# Thermal healing length of a film on an insulator

## The wrong attempt

**Student:** My solution for a heated graphene ribbon on silicon dioxide is marked wrong. Where does it fail?

**Lecturer:** It is wrong. Start with your premises.

**Student:** I model the ribbon as an infinitely long and wide sheet with one temperature across its thickness. It has an assumed in-plane conductivity $k_f$ = 100 W/(m K) and an assumed thickness $t_f$ = 0.35 nm; write $G=k_ft_f$. The model oxide is isotropic, with assumed values $k_i$ = 1.4 W/(m K) and $t_i$ = 300 nm, and lies on an isothermal substrate. Conduction is steady and obeys Fourier's law with constant conductivities. The interfaces have no resistance, and no heat leaves the top.

A line source across the ribbon at $x=0$ delivers $P'$ = 20 W/m. Depth $z$ runs from $0$ at the film to $t_i$ at the substrate. The rises above the substrate temperature are $T(x)$ in the film and $\theta(x,z)$ in the oxide. With $j$ the heat flux down into the oxide, the film's heat balance is

$$G\frac{d^2T}{dx^2}-j+P'\delta(x)=0. \tag{1}$$

I took a linear oxide profile, $\theta=T(x)(1-z/t_i)$, so

$$j=\frac{k_i}{t_i}T. \tag{2}$$

The decaying solution, whose slope jumps by $-P'/G$ at the source, is

$$T=T_{\rm thin}e^{-|x|/H},\qquad H=\sqrt{\frac{k_ft_ft_i}{k_i}},\qquad T_{\rm thin}=\frac{P'H}{2k_ft_f}. \tag{3}$$

That gave my wrong answers: a healing length of 86.6 nm and a peak rise of 24.7 K.

## The symptom

**Student:** But energy is conserved: $\int j\,dx=2k_iHT_{\rm thin}/t_i=P'$.

**Lecturer:** That checks the total heat, whatever its path. Equation (2) sends heat straight down through the oxide. Now compute the sideways currents per unit width that your own solution implies:

$$Q_i=-k_i\int_0^{t_i}\frac{\partial\theta}{\partial x}\,dz=-\frac{k_it_i}{2}\frac{dT}{dx},\qquad Q_f=-G\frac{dT}{dx}.$$

Their ratio is

$$\frac{Q_i}{Q_f}=\frac{k_it_i}{2G}=\frac{t_i^2}{2H^2}.$$

Here it equals 6.0. The current you dropped exceeds the one you kept.

**Student:** How? The film conducts 71 times better than the oxide.

**Lecturer:** And the oxide is 857 times thicker. Sideways conductance is conductivity times thickness.

## The faulty line

**Student:** Still, $H$ is 247 times the film thickness.

**Lecturer:** But $H/t_i$ is 0.289. The faulty line is (2). The oxide must obey Laplace's equation, $\partial_x^2\theta+\partial_z^2\theta=0$, whereas your profile leaves a remainder $\theta/H^2$ away from the source. Relative to the vertical scale $\theta/t_i^2$, that remainder is $(t_i/H)^2$. You used (2) without its condition, $H\gg t_i$.

## The mended derivation

**Lecturer:** Keep (1) and transform with $\tilde T(q)=\int T e^{-iqx}dx$. The solution of Laplace's equation that matches the film and vanishes at the substrate is

$$\tilde\theta=\tilde T\,\frac{\sinh[q(t_i-z)]}{\sinh(qt_i)}.$$

Its flux $-k_i\partial_z\tilde\theta$ at $z=0$ replaces (2):

$$\tilde j=k_iq\coth(qt_i)\,\tilde T.$$

Equation (1) then gives

$$\tilde T=\frac{P'}{Gq^2+k_iq\coth(qt_i)}.$$

Invert at $x=0$, with $u=qt_i$ and $\eta=H/t_i$. The peak rise is

$$T_0=\frac{P'}{\pi k_i}\int_0^\infty\frac{du}{\eta^2u^2+u\coth u}. \tag{4}$$

**Student:** That looks nothing like (3). Must I discard my formula?

**Lecturer:** No. Replacing $u\coth u$ by $1$ makes the integral $\pi/(2\eta)$ and returns $T_{\rm thin}=P'/(2k_i\eta)$. To bound the error, use the partial-fraction expansion

$$u\coth u=1+\sum_{n=1}^\infty\frac{2u^2}{u^2+n^2\pi^2}.$$

For $u>0$ each term of the sum lies between $0$ and $2u^2/(n^2\pi^2)$, so $1<u\coth u<1+u^2/3$. Putting both bounds into (4) yields

$$1<\frac{T_{\rm thin}}{T_0}<\sqrt{1+\frac{t_i^2}{3H^2}}. \tag{5}$$

Your formula overestimates the peak, and the relative error vanishes as $H/t_i\to\infty$.

**Student:** And the healing length?

**Lecturer:** Away from the source, the modes

$$\theta\propto e^{-v|x|/t_i}\sin[v(1-z/t_i)]$$

satisfy Laplace's equation and the substrate condition. Equation (1) requires

$$\eta^2v\tan v=1.$$

The smallest positive root $v_0$ gives the slowest decay, with length $\Lambda=t_i/v_0$. For large $\eta$, $v_0\approx1/\eta$ and $\Lambda\approx H$. But $v_0<\pi/2$, so $\Lambda>2t_i/\pi$, here 191 nm. Your length lies below that floor.

## The size of the error

**Lecturer:** Evaluating (4) and the root for the model ribbon gives:

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Peak rise (K) | 24.7 | 15.4 |
| Decay length far from the source (nm) | 86.6 | 207 |

Your peak is 61% too high, and your length is too short by a factor of 2.39.

**Student:** And with a thinner oxide?

**Lecturer:** Since $H/t_i=\sqrt{G/(k_it_i)}$, thinning the oxide raises that ratio. For an assumed $t_i$ = 3 nm it is 2.89, and the peak is 1.7% too high. For a film with one temperature across its thickness, (3) holds when $H\gg t_i$, and (5) bounds the error of its peak.

The decay length far from the source is plotted against the oxide thickness, with $k_f$ = 100 W/(m K), $t_f$ = 0.35 nm and $k_i$ = 1.4 W/(m K) held fixed. Well below $t_i=G/k_i$ = 25 nm, where $H=t_i$, the mended length $\Lambda$ follows your $H\propto\sqrt{t_i}$; well above it, $\Lambda$ approaches the floor $2t_i/\pi$, set by the oxide alone. Your ribbon, at $t_i$ = 300 nm, lies on the thick side, where $H$ has already fallen below that floor.

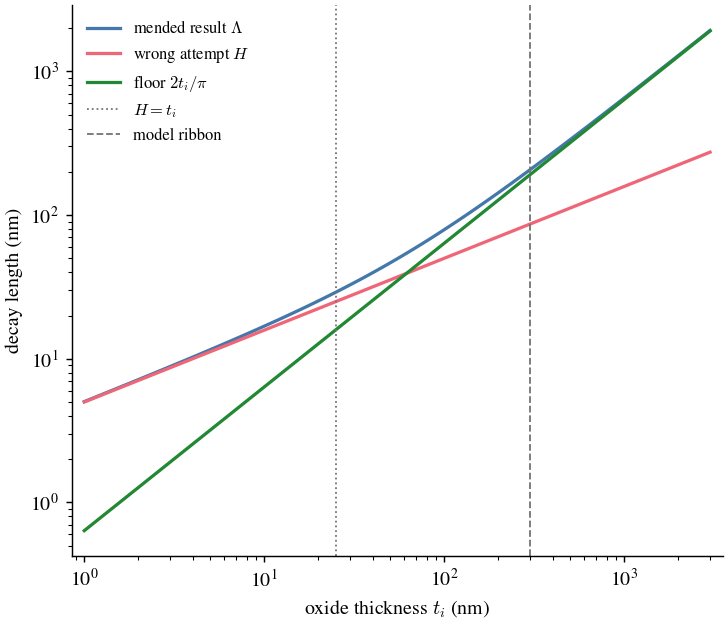

